# Island orientation and adatom capture on an anisotropic surface

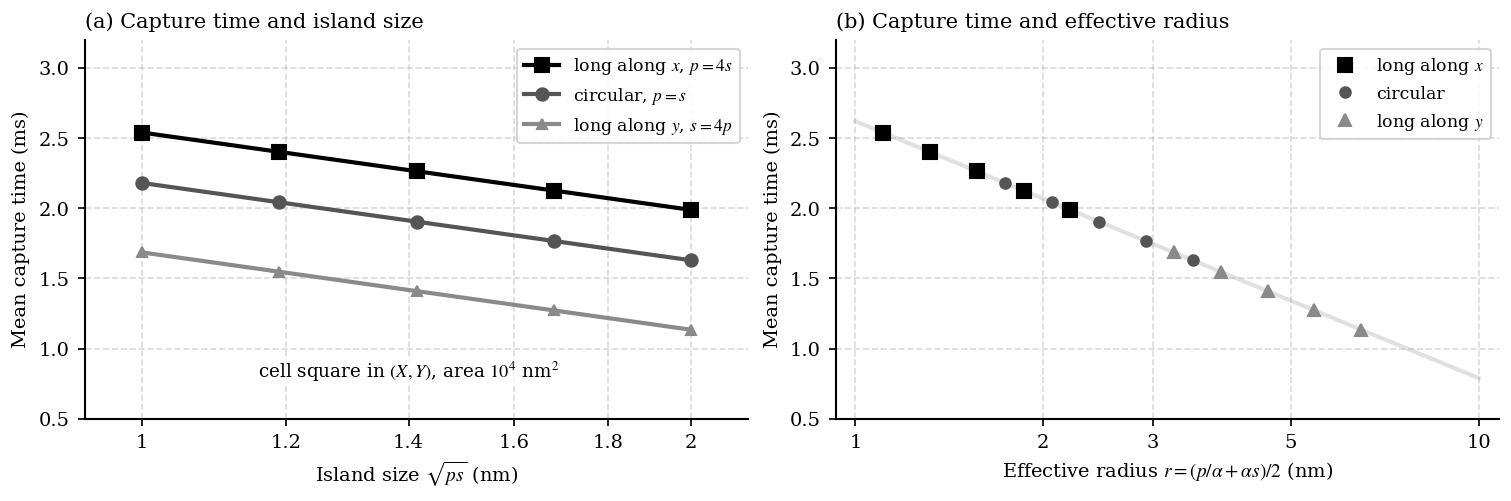

**Figure 1.** Mean time from an adatom's landing to its capture, from an analytical continuum model of a periodic island array. Diffusivities are $D_x=2\times10^7$ and $D_y=2\times10^5\ \mathrm{nm^2/s}$, model values for no particular material. Islands are elliptical, with semi-axes $p$ along $x$ and $s$ along $y$, and absorb every adatom reaching their edge. Each cell holds one island and is square in $X=x/\alpha$, $Y=\alpha y$, where $\alpha=(D_x/D_y)^{1/4}=\sqrt{10}$. (a) Capture time against island size. (b) The same points against effective radius; the pale line is the model formula. Horizontal axes are logarithmic.

Islands elongated across the fast direction capture adatoms sooner than islands of equal area elongated along it. The advantage can be expressed as an area. In Fig. 1a, the black line at its right end is still above the light grey line at its left end: even four times the area does not compensate for the unfavourable orientation. The factor that would do so follows from two readings, the vertical gap between these lines and the drop of either line when $\sqrt{ps}$ doubles. Their ratio is about 1.55, the number of doublings in linear size required. The area must therefore grow by $2^{2\times1.55}\approx8.6$. This extends the black line beyond the sizes drawn, and holds while islands remain small compared with the cell.

Figure 1b gives the same factor by another route. In the model, shape and size enter only through $r$, so equal capture times mean equal effective radii. Dividing the $r$ of the leftmost triangle by that of the leftmost square, both for $\sqrt{ps}=1$ nm, and squaring the result recovers the area factor. Its origin is the weighting in $r$: a nanometre of semi-axis along $y$ counts $\alpha^2=10$ times as much as one along $x$.